**Spanning trees and the steady state of CO oxidation**

**Problem.** A model Pt site has four states: 1 empty, 2 holding CO, 3 holding CO and O₂, 4 holding O. Sites are independent. Fixed gas pressures are absorbed into first-order rates kᵢⱼ (from i to j), all assumed:

- CO adsorption and desorption: k₁₂ = 200 s⁻¹, k₂₁ = 50 s⁻¹
- O₂ adsorption and desorption: k₂₃ = 20 s⁻¹, k₃₂ = 30 s⁻¹
- CO₂ release: k₃₄ = 10 s⁻¹
- CO + O → CO₂: k₄₁ = 100 s⁻¹

Other rates vanish. Find (a) the steady CO₂ production; (b) the ring's spanning-tree count and, with conductance g on each edge, the resistance between neighbours; (c) the spanning-tree entropy per site for CO hopping on a periodic square lattice.

**Solution**

*Why trees appear.* For N states define the Laplacian Lᵢⱼ = −kᵢⱼ (i ≠ j), Lᵢᵢ = Σⱼkᵢⱼ. The row of probabilities obeys dp/dt = −pL. Delete row and column r. Row i becomes Σⱼkᵢⱼ(eᵢ − eⱼ), with unit vectors eᵢ and eᵣ = 0. By multilinearity, the determinant is a sum over choices of one outgoing arrow per remaining state. Rows along a cycle sum to zero, so cycles drop out. Other choices are trees directed toward r; ordering states by distance from r makes their matrices triangular with unit diagonal. The minor Wᵣ therefore sums these trees, each weighted by its product of rates: the matrix-tree theorem.

*Why trees give probabilities.* Every state reaches every other, so Wᵣ > 0 and L has rank N − 1. Its rows sum to zero, so L adj L = 0 makes column r of adj L constant, equal to Wᵣ. Then (adj L)L = 0 gives the King–Altman formula pᵣ = Wᵣ/ΣW.

*(a) Listing the trees.*

W₁ = k₄₁(k₂₁k₃₂ + k₂₁k₃₄ + k₂₃k₃₄) = 2.20 × 10⁵ s⁻³

W₂ = k₁₂k₄₁(k₃₂ + k₃₄) = 8.00 × 10⁵ s⁻³

W₃ = k₁₂k₂₃k₄₁ = 4.00 × 10⁵ s⁻³

W₄ = k₁₂k₂₃k₃₄ = 40000 s⁻³

Thus p = (0.151, 0.548, 0.274, 0.0274). Two steps release CO₂, so the model's production per site is

k₃₄p₃ + k₄₁p₄ = 2k₁₂k₂₃k₃₄k₄₁/ΣW = 5.48 s⁻¹.

How much more CO₂ would a higher CO pressure give? The plot varies k₁₂ with the other five rates fixed: every tree contains k₁₂ except those directed toward the empty state, so production reaches half its limit at k₁₂ = 35.5 s⁻¹, where W₁ = W₂ + W₃ + W₄, and levels off at 6.45 s⁻¹ as empty sites run out. The assumed k₁₂ = 200 s⁻¹ already gives 85% of this limit.

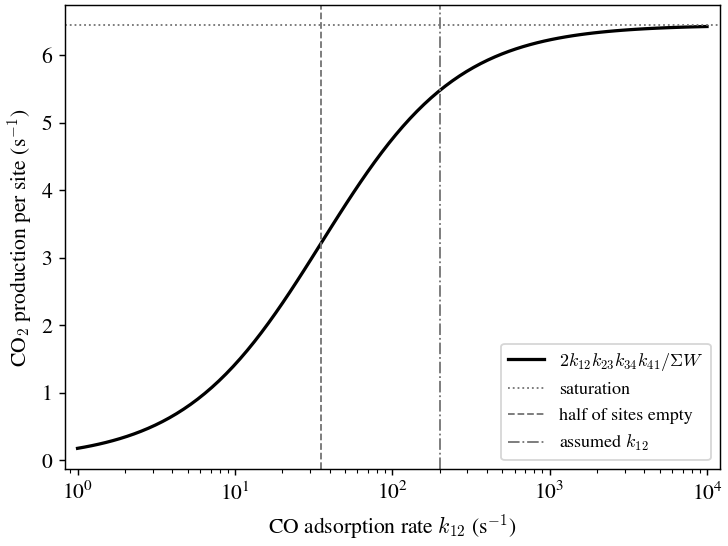

*(b) Where 1/N comes from.* With symmetric weights, direction is irrelevant and every cofactor equals one tree sum τ. The coefficient of x in det(L + x𝟙) is both ΣW and the product of nonzero eigenvalues λ, so

τ = (1/N)∏λ.

The ring has nonzero eigenvalues 2g, 2g, 4g, giving τ = 4g³: four trees.

*Why resistance counts forests.* Ground j and inject current at i. Cramer's rule gives Rᵢⱼ as the minor lacking rows and columns i and j, divided by τ. The same arrow expansion, now with two roots, yields

Rᵢⱼ = (weight of two-tree forests separating i and j)/τ.

Separating neighbours removes their shared edge and one of three others, so R₁₂ = 3g²/(4g³) = 3/(4g).

*(c) Where Catalan's constant enters.* Take N = n × n sites with unit nearest-neighbour weights, so that τ counts trees. Plane waves give λ = 4 − 2cos θ − 2cos φ, with θ and φ multiples of 2π/n. The logarithmic singularity is integrable and (ln N)/N → 0, so

σ = lim (ln τ)/N = (1/4π²)∬ ln λ dθ dφ,

with both angles running from 0 to 2π. Set cosh u = 2 − cos θ, so sinh(u/2) = sin(θ/2). Then λ = exp(u)|1 − exp(−u + iφ)|², whose logarithm averages over φ to u. Hence σ = (4/π)H(1), where

H(y) = ∫ arsinh(y sin t) dt, with t from 0 to π/2.

Differentiating and substituting w = cos t gives H′(y) = (arctan y)/y. Since H(0) = 0, termwise integration yields H(1) = 1 − 1/3² + 1/5² − … = G = 0.91597, Catalan's constant. The entropy per site is

σ = 4G/π = 1.1662.